\section*{Appendix: Stiffness of a carrier and its frame inferred from warpage}

An alumina disc carrier with a Kovar frame is modelled here as a circular plate joined at its rim to a slender ring. The ring lowers the curvature of the plate by a factor that is fixed by one ratio of stiffnesses. Readings of the sag with and without a pressure load then determine the natural curvature, the bending stiffness and the Poisson ratio of the plate, and the rigidity of the ring. The readings are made for the exercise, so the inferred values belong to the model and are not properties of alumina or Kovar.

\subsection*{Plate, ring and edge condition}

The disc is a homogeneous, isotropic, linearly elastic Kirchhoff plate of radius $R$, thickness $t$, Young's modulus $E_p$ and Poisson ratio $\nu$. Its bending stiffness $D$ and its stiffness $B$ against spherical bending are
\begin{equation}
D=\frac{E_p t^3}{12(1-\nu^2)},\qquad B=D(1+\nu)=\frac{E_p t^3}{12(1-\nu)} .
\label{eq:DB}
\end{equation}
The deflection $w(\rho)$ at distance $\rho$ from the axis is axisymmetric and is counted positive upward. It is taken to be small compared with $t$, and linear plate theory is used. Weight is omitted.

The disc is flat at the temperature at which the frame is joined. On cooling to the temperature of the readings, a thin coating, whose own stiffness is omitted, gives it a uniform natural curvature $k_0$ that is the same in all directions. We take $k_0>0$, which puts the centre below the rim. The rim rests on a knife edge that imposes $w(R)=0$ and exerts no moment, and a uniform pressure $p$ pushes down on the upper face. With the principal curvatures $\kappa_r=w''$ and $\kappa_t=w'/\rho$, the potential energy of plate and load is
\begin{equation}
\begin{split}
U_p={}&\pi D\int_0^R\big[(\kappa_r-k_0)^2+(\kappa_t-k_0)^2
+2\nu(\kappa_r-k_0)(\kappa_t-k_0)\big]\rho\,d\rho\\
&+2\pi p\int_0^R w\,\rho\,d\rho .
\end{split}
\label{eq:Up}
\end{equation}

The ring has Young's modulus $E$ and a rectangular section of radial width $b$ and height $h$, with its centroid in the midplane of the plate. It is treated as slender: every fibre is assigned the radius $R$, and the section turns rigidly through the edge slope $\theta=w'(R)$. The ring is unstressed at $\theta=0$. The joint transmits a bending moment and no radial force, so a radial thermal mismatch between disc and frame is excluded from the model. A fibre at height $z$ above the centroid moves radially by $-z\theta$ and acquires the hoop strain $-z\theta/R$. Integration of the energy density over the ring gives
\begin{equation}
U_r=2\pi R\,b\int_{-h/2}^{h/2}\frac{E}{2}\Big(\frac{z\theta}{R}\Big)^2dz
=\frac{\pi EI\,\theta^2}{R},\qquad I=\frac{bh^3}{12},
\label{eq:Ur}
\end{equation}
where $EI$ is the rigidity of the ring for bending out of its plane.

Stationarity of $U_p+U_r$ requires $D\nabla^4w=-p$ in the interior. At the rim, the variation of the plate energy leaves the term $2\pi R\,M_r\,\delta\theta$, where $M_r$ is the radial bending moment per unit length, and the ring contributes $2\pi EI\,\theta\,\delta\theta/R$. The sum vanishes for arbitrary $\delta\theta$ if
\begin{equation}
M_r(R)=-\frac{EI}{R^2}\,w'(R),\qquad
M_r=D\Big[w''+\nu\frac{w'}{\rho}-(1+\nu)k_0\Big].
\label{eq:edge}
\end{equation}
The solution of the plate equation that is regular at the centre and vanishes at the rim is
\begin{equation}
w=\frac{p\,(R^4-\rho^4)}{64D}-\frac{C}{2}\,(R^2-\rho^2).
\label{eq:w}
\end{equation}
With $q=pR^2/(16D)$, its curvatures at the rim are $\kappa_r=C-3q$ and $\kappa_t=C-q$. Insertion into Eq.~\eqref{eq:edge} and division by $B$ give
\begin{equation}
C=q+\frac{k_0+2q/(1+\nu)}{1+\beta},\qquad
\beta=\frac{EI}{D(1+\nu)R}.
\label{eq:C}
\end{equation}
Without pressure $q=0$, and the framed plate is spherical with curvature
\begin{equation}
k=\frac{k_0}{1+EI/[D(1+\nu)R]} .
\label{eq:k}
\end{equation}

The sag is defined as $w(R)-w(0)$. Let $s$ be its value without pressure and $d$ its increase when the pressure is applied. Equations~\eqref{eq:w} and \eqref{eq:C} yield
\begin{equation}
s=rf,\qquad d=a+rg,\qquad r=\frac{1}{1+\beta},
\label{eq:forward}
\end{equation}
with the three lengths
\begin{equation}
f=\frac{k_0R^2}{2},\qquad a=\frac{pR^4}{64D},\qquad g=\frac{pR^4}{16B}.
\label{eq:lengths}
\end{equation}
Here $f$ is the unloaded sag of the bare disc, $a$ is the deflection under pressure for a clamped rim ($\beta\to\infty$), and $g$ is the further deflection allowed by a rim that turns freely. The frame reduces $f$ and $g$ by the same factor $r$ and leaves $a$ unchanged. Elimination of $r$ shows that identical discs with different frames lie on one straight line,
\begin{equation}
d=a+ms,\qquad m=\frac{g}{f}.
\label{eq:line}
\end{equation}

\subsection*{Data}

Three specimens, labelled $j=0,1,2$, have identical discs and coatings and the same thermal history. Specimen 0 is bare. Specimens 1 and 2 carry frames of a common modulus and width and of different heights $h_j$. The dimensions are $R=(20.00\pm0.02)$~mm, $t=(0.600\pm0.005)$~mm and $b=(1.50\pm0.01)$~mm, and each height has a standard error of 0.01~mm. One and the same pressure, $p=(20.0\pm0.1)$~kPa, acts in all load readings.

Table~\ref{tab:data} lists the readings, which are made for the exercise and rounded to the last digit shown. Each has an error of zero mean and standard deviation $\sigma=0.1~\mu$m, rounding included. All errors, those of the dimensions and the pressure among them, are taken to be mutually independent, and every $\pm$ denotes one standard deviation. The unknowns are $k_0$, $D$, $\nu$ and the rigidities of the two frames.

\begin{table}[h]
\centering
\caption{Readings made for the exercise: unloaded sag $s_j$ and increase $d_j$ under pressure.}
\label{tab:data}
\begin{tabular}{cccc}
\hline
$j$ & $h_j$ (mm) & $s_j$ ($\mu$m) & $d_j$ ($\mu$m)\\
\hline
0 & no frame & 42.1 & 30.2\\
1 & 2.00 & 23.3 & 19.9\\
2 & 3.00 & 11.4 & 13.3\\
\hline
\end{tabular}
\end{table}

\subsection*{Inversion with one frame}

By Eq.~\eqref{eq:k}, the unloaded sags do not change when $EI$ and $B$ are multiplied by a common factor, nor when $D$ and $\nu$ are varied at fixed $B$. The pressure readings remove both ambiguities, because $g$ measures $B$ and $a$ measures $D$ against the known load.

Specimens 0 and 1 supply four readings for four unknowns. Define
\begin{equation}
\Delta_s=s_0-s_1,\qquad \Delta_d=d_0-d_1,\qquad N=s_0d_1-s_1d_0 .
\label{eq:diffs}
\end{equation}
The bare disc has $r=1$, so that $f=s_0$, and the framed disc has $r=s_1/s_0$. The line through the two points has slope $m=\Delta_d/\Delta_s$ and intercept $a=N/\Delta_s$, and therefore $g=s_0\Delta_d/\Delta_s$. Equation~\eqref{eq:lengths}, together with $1+\nu=B/D=4a/g$ and $EI_1=\beta_1BR$, then gives
\begin{equation}
\begin{aligned}
k_0&=\frac{2s_0}{R^2}, &\qquad \beta_1&=\frac{\Delta_s}{s_1},\\
B&=\frac{pR^4\Delta_s}{16\,s_0\Delta_d}, & D&=\frac{pR^4\Delta_s}{64N},\\
1+\nu&=\frac{4N}{s_0\Delta_d}, & EI_1&=\frac{pR^5\Delta_s^2}{16\,s_0s_1\Delta_d}.
\end{aligned}
\label{eq:inverse}
\end{equation}
The solution is unique. Positive values of $k_0$, $\beta_1$, $B$ and $D$ and a Poisson ratio below $1/2$ require
\begin{equation}
0<s_1<s_0,\qquad \Delta_d>0,\qquad 0<N<\tfrac{3}{8}\,s_0\Delta_d .
\label{eq:admissible}
\end{equation}

The readings give $\Delta_s=18.8~\mu$m, $\Delta_d=10.3~\mu$m and $N=134.1~\mu\mathrm{m}^2$, and they satisfy these conditions. The line has $a=7.13~\mu$m and $m=0.548$, so that $g=23.07~\mu$m. The parameters are $k_0=0.2105~\mathrm{m}^{-1}$, $\beta_1=0.807$, $B=8.67$~N\,m, $D=7.01$~N\,m, $\nu=0.237$ and $EI_1=0.140~\mathrm{N\,m^2}$.

\subsection*{Propagation of the reading errors}

Errors are propagated to first order, and the dimensions and the pressure are held fixed until the last subsection. For positive quantities $P$ and $Q$ that depend on the readings $y_i$, the relative change is $\delta\ln P=\sum_i(\partial\ln P/\partial y_i)\,\delta y_i$. Independent errors of equal variance then give
\begin{equation}
\operatorname{cov}(\ln P,\ln Q)=\sigma^2\sum_i
\frac{\partial\ln P}{\partial y_i}\,\frac{\partial\ln Q}{\partial y_i},
\label{eq:cov}
\end{equation}
and the case $Q=P$ is the squared relative error $(\sigma_P/P)^2$. The logarithmic differentials of Eq.~\eqref{eq:inverse} are
\begin{equation}
\begin{aligned}
\delta\ln k_0&=\frac{\delta s_0}{s_0},\qquad
\delta\ln\beta_1=\frac{\delta\Delta_s}{\Delta_s}-\frac{\delta s_1}{s_1},\\
\delta\ln B&=\frac{\delta\Delta_s}{\Delta_s}-\frac{\delta s_0}{s_0}-\frac{\delta\Delta_d}{\Delta_d},\qquad
\delta\ln D=\frac{\delta\Delta_s}{\Delta_s}-\frac{\delta N}{N},\\
\delta\ln(1+\nu)&=\delta\ln B-\delta\ln D,\qquad
\delta\ln EI_1=\delta\ln\beta_1+\delta\ln B,
\end{aligned}
\label{eq:dlog}
\end{equation}
where $\delta\Delta_s=\delta s_0-\delta s_1$, $\delta\Delta_d=\delta d_0-\delta d_1$ and
\begin{equation}
\delta N=d_1\,\delta s_0-d_0\,\delta s_1-s_1\,\delta d_0+s_0\,\delta d_1 .
\label{eq:dN}
\end{equation}
Since $\Delta_s$, $\Delta_d$ and $N$ share readings, the coefficients of each $\delta y_i$ must be collected before they are squared. Table~\ref{tab:sens} gives the collected terms.

\begin{table}[h]
\centering
\caption{Change of each parameter, in percent, when one reading rises by $\sigma$. The last column is the root of the sum of squares.}
\label{tab:sens}
\begin{tabular}{lccccc}
\hline
 & $s_0$ & $s_1$ & $d_0$ & $d_1$ & total\\
\hline
$k_0$ & $0.24$ & 0 & 0 & 0 & 0.24\\
$\beta_1$ & $0.53$ & $-0.96$ & 0 & 0 & 1.10\\
$B$ & $0.29$ & $-0.53$ & $-0.97$ & $0.97$ & 1.50\\
$D$ & $-0.95$ & $1.72$ & $1.74$ & $-3.14$ & 4.09\\
$1+\nu$ & $1.25$ & $-2.25$ & $-2.71$ & $4.11$ & 5.55\\
$EI_1$ & $0.83$ & $-1.49$ & $-0.97$ & $0.97$ & 2.19\\
\hline
\end{tabular}
\end{table}

The two largest relative errors are those of $D$ and $1+\nu$. These are the parameters that contain $N$, which is the difference of the products $s_0d_1=837.8~\mu\mathrm{m}^2$ and $s_1d_0=703.7~\mu\mathrm{m}^2$. Because $N$ enters them with opposite powers, Eq.~\eqref{eq:cov} gives them a correlation coefficient of $-0.997$. In their product $B$, the stiffness that governs Eq.~\eqref{eq:k}, $N$ cancels and the error is 1.5\%. Treating $D$ and $1+\nu$ as independent would overstate that error as 6.9\%.

The dependence of the errors on the choice of frame follows by writing them in terms of $r$. The differential of $\ln\beta_1$ becomes $(\delta s_0-\delta s_1/r)/[f(1-r)]$, so that
\begin{equation}
\frac{\sigma_\beta}{\beta}=\frac{\sigma}{f}\,\frac{\sqrt{1+r^2}}{r(1-r)} .
\label{eq:sigbeta}
\end{equation}
This diverges for a soft frame ($r\to1$), where the change of sag vanishes, and for a stiff frame ($r\to0$), where the remaining sag vanishes. Its logarithmic derivative with respect to $r$ is $(r^3+2r-1)/[r(1-r)(1+r^2)]$. The numerator increases from $-1$ to $2$ on the interval $0\le r\le1$, so there is a single minimum, at $r=0.453$ or $\beta=1.21$. The relative error there is $4.43\,\sigma/f$, against $4.62\,\sigma/f$ for frame 1.

The error of $D$ is that of the intercept, $\sigma_D/D=\sigma_a/a$. Differentiation of $a=(d_1-rd_0)/(1-r)$ with $\delta r=(\delta s_1-r\,\delta s_0)/f$ gives
\begin{equation}
\begin{aligned}
\delta a&=\frac{\delta d_1-r\,\delta d_0-m\,(\delta s_1-r\,\delta s_0)}{1-r},\\
\sigma_a&=\sigma\,\frac{\sqrt{(1+r^2)(1+m^2)}}{1-r}.
\end{aligned}
\label{eq:siga}
\end{equation}
For frame 1, $\sigma_a=0.29~\mu$m. The slope $m$ does not depend on the frame, so $\sigma_a$ falls monotonically as $r$ decreases: a stiffer frame supplies a point closer to the axis $s=0$ on which the intercept is read.

The unloaded sag $s$ runs from $f$ for the bare disc to zero for a clamped rim, and the figure shows the increase $d$ against it at the fixed pressure $p=20.0$~kPa. The line of Eq.~\eqref{eq:line} through specimens 0 and 1 has to be extended from $s_1=23.3~\mu$m to $s=0$ to reach the intercept $a=7.13~\mu$m, which determines $D$. Specimen 2, which was not used to draw the line, lies close to it and shortens this extrapolation to $s_2=11.4~\mu$m.

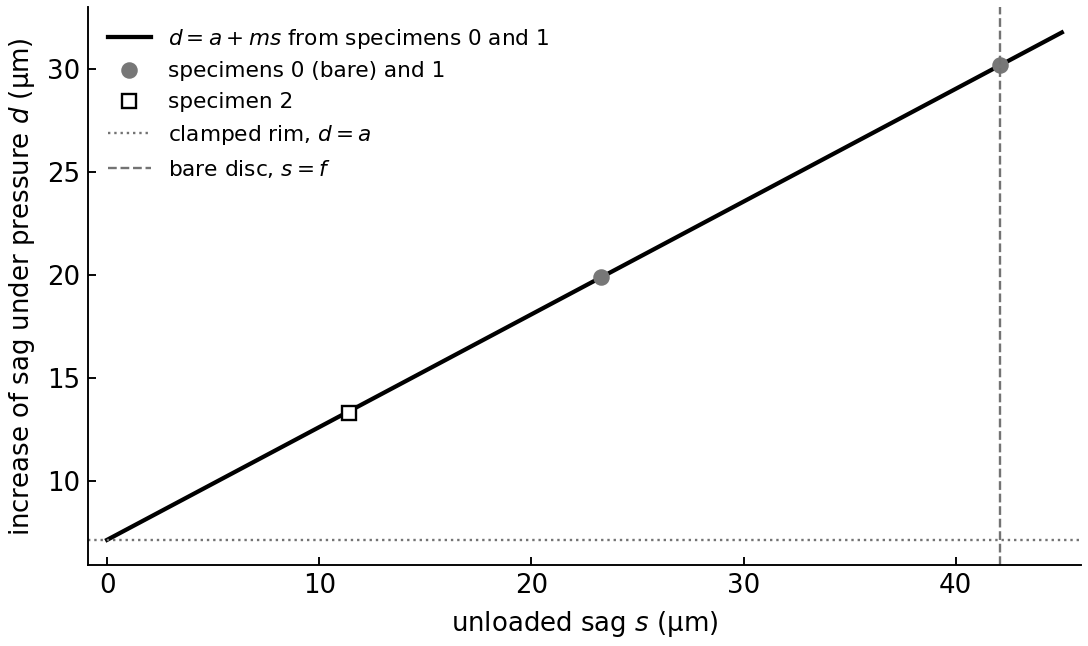

\subsection*{Adjustment with both frames}

Specimen 2 adds two readings and one unknown, $\beta_2$, which is first left independent of $\beta_1$. The five parameters may be taken as $a$, $m$ and the three fitted sags $\hat s_j$. Since $s_j$ and $d_j$ have equal errors, the least-squares estimate minimises
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_{j=0}^{2}\big[(s_j-\hat s_j)^2+(d_j-a-m\hat s_j)^2\big].
\label{eq:chi}
\end{equation}
For a fixed line, with residuals $e_j=d_j-a-ms_j$, the minimum over the $\hat s_j$ is
\begin{equation}
\hat s_j=s_j+\frac{m\,e_j}{1+m^2},\qquad
\chi^2=\frac{\sum_j e_j^2}{\sigma^2(1+m^2)} .
\label{eq:shat}
\end{equation}
Minimisation over $a$ gives $a=\bar d-m\bar s$, where a bar denotes the mean over the specimens. Let $S_{ss}$, $S_{dd}$ and $S_{sd}$ be the sums of squares and products of the deviations from these means. Then $\sum_je_j^2=S_{dd}-2mS_{sd}+m^2S_{ss}$, and $d\chi^2/dm$ has the sign of $S_{sd}m^2+(S_{ss}-S_{dd})m-S_{sd}$. For $S_{sd}>0$ the minimum is the positive root,
\begin{equation}
m=\frac{S_{dd}-S_{ss}+\sqrt{(S_{dd}-S_{ss})^2+4S_{sd}^2}}{2S_{sd}} .
\label{eq:m}
\end{equation}
The remaining quantities are $f=\hat s_0$, $g=mf$ and $\beta_j=f/\hat s_j-1$. The data give $m=0.550$, $a=7.05~\mu$m, $f=42.09~\mu$m and $g=23.16~\mu$m.

For the errors, take the parameter vector $x=(\ln f,\ln a,\ln g,\ln\beta_1,\ln\beta_2)^{T}$. Since $\delta r=-r(1-r)\,\delta\ln\beta$, Eq.~\eqref{eq:forward} gives the changes of the fitted values as
\begin{equation}
\begin{aligned}
\delta\hat s_j&=r_jf\,\big[\delta\ln f-(1-r_j)\,\delta\ln\beta_j\big],\\
\delta\hat d_j&=a\,\delta\ln a+r_jg\,\big[\delta\ln g-(1-r_j)\,\delta\ln\beta_j\big],
\end{aligned}
\label{eq:jac}
\end{equation}
where $r_0=1$ and the terms in $\beta_j$ are absent for $j=0$. The coefficients form a $6\times5$ matrix $J$, evaluated at the fit. The linearised normal equations give $\delta x=(J^TJ)^{-1}J^T\delta y$, and the readings have covariance $\sigma^2$ times the unit matrix. Hence $x$ has the covariance matrix
\begin{equation}
V=\sigma^2(J^TJ)^{-1}.
\label{eq:V}
\end{equation}
The logarithm of each parameter in Table~\ref{tab:result} (of $1+\nu$ in the case of $\nu$) has the form $c^Tx$ plus a constant, and its variance is $c^TVc$. For example, $1+\nu=4a/g$ has $c=(0,1,-1,0,0)^T$, and $EI_2=\beta_2BR$ has $c=(0,0,-1,0,1)^T$.

\begin{table}[h]
\centering
\caption{Inferred parameters of the model, with the errors due to the sag and deflection readings.}
\label{tab:result}
\begin{tabular}{lcc}
\hline
 & specimens 0 and 1 & all three specimens\\
\hline
$k_0$ (m$^{-1}$) & $0.2105\pm0.0005$ & $0.2105\pm0.0005$\\
$\beta_1$ & $0.807\pm0.009$ & $0.806\pm0.008$\\
$\beta_2$ & -- & $2.70\pm0.03$\\
$B$ (N\,m) & $8.67\pm0.13$ & $8.63\pm0.08$\\
$D$ (N\,m) & $7.01\pm0.29$ & $7.10\pm0.15$\\
$\nu$ & $0.237\pm0.069$ & $0.217\pm0.036$\\
$EI_1$ (N\,m$^2$) & $0.140\pm0.003$ & $0.139\pm0.002$\\
$EI_2$ (N\,m$^2$) & -- & $0.465\pm0.008$\\
\hline
\end{tabular}
\end{table}

The second frame lowers the error of $\nu$ by a factor of 1.9. To first order, the residual vector is the projection of the six reading errors onto the one direction orthogonal to the five columns of $J$, so the expected value of the minimum $\chi^2$ is 1. The value found is 0.12, and the three points are therefore consistent with the straight line of Eq.~\eqref{eq:line}. According to the fit, frame 1 removes 44.6\% of the curvature of the bare disc and frame 2 removes 72.9\%.

\subsection*{Errors of dimensions and load; moduli and frame height}

The ratios $\beta_j$ and the Poisson ratio follow from the readings without use of the dimensions or the pressure. The other parameters scale as $k_0\propto R^{-2}$, $B,D\propto pR^4$ and $EI_j\propto pR^5$. An independent factor $u^n$ adds $n^2(\sigma_u/u)^2$ to the squared relative error.

The fit has not used the heights, so they provide a second check. For frames of equal width and modulus, Eq.~\eqref{eq:Ur} predicts $\beta_2/\beta_1=(h_2/h_1)^3=3.375$, and the fit gives 3.346. The logarithm of the fitted ratio divided by the predicted one has the variance
\begin{equation}
\operatorname{var}(\ln\beta_2-\ln\beta_1)
+9\sigma_h^2\Big(\frac{1}{h_1^2}+\frac{1}{h_2^2}\Big),
\label{eq:ratio}
\end{equation}
with the first term taken from $V$. This logarithm is $-0.009\pm0.023$, which differs from zero by less than one standard deviation.

Equations~\eqref{eq:DB}, \eqref{eq:Ur} and \eqref{eq:lengths} give the biaxial modulus $Y=E_p/(1-\nu)$ of the disc and, from frame 2, the modulus of the ring:
\begin{equation}
Y=\frac{3pR^4}{4g\,t^3},\qquad E=\frac{3pR^5\beta_2}{4g\,b\,h_2^3}.
\label{eq:moduli}
\end{equation}
Their squared relative errors are
\begin{equation}
\begin{aligned}
\Big(\frac{\sigma_Y}{Y}\Big)^2={}&\operatorname{var}(\ln g)
+\frac{\sigma_p^2}{p^2}+16\frac{\sigma_R^2}{R^2}+9\frac{\sigma_t^2}{t^2},\\
\Big(\frac{\sigma_E}{E}\Big)^2={}&\operatorname{var}(\ln\beta_2-\ln g)
+\frac{\sigma_p^2}{p^2}+25\frac{\sigma_R^2}{R^2}
+\frac{\sigma_b^2}{b^2}+9\frac{\sigma_h^2}{h_2^2}.
\end{aligned}
\label{eq:sigmoduli}
\end{equation}
The model disc has $Y=(480\pm13)$~GPa and the model ring has $E=(138\pm3)$~GPa. The thickness supplies 84\% of the variance of $Y$, more than all other sources together.

Finally, let the unloaded sag be prescribed as $s_*=8~\mu$m for a frame of the same width and modulus. By Eq.~\eqref{eq:k} and $I\propto h^3$, the required stiffness ratio and height are
\begin{equation}
\beta_*=\frac{f}{s_*}-1,\qquad h_*=h_2\Big(\frac{\beta_*}{\beta_2}\Big)^{1/3}.
\label{eq:design}
\end{equation}
Since $\delta\beta_*=(1+\beta_*)\,\delta\ln f$, the error of the height follows from
\begin{equation}
\delta\ln h_*=\delta\ln h_2
+\frac13\Big[\frac{1+\beta_*}{\beta_*}\,\delta\ln f-\delta\ln\beta_2\Big],
\label{eq:ddesign}
\end{equation}
where the variance of the bracket is taken from $V$ and the error of $h_2$ is independent of it. The result is $\beta_*=4.26$ and $h_*=(3.50\pm0.02)$~mm. Equation~\eqref{eq:design} contains neither $p$, $R$, $t$ and $b$ nor the separate values of $D$ and $\nu$. The readings thus fix the height of the required frame to 0.5\%, while they leave $1+\nu$ uncertain by 2.9\%.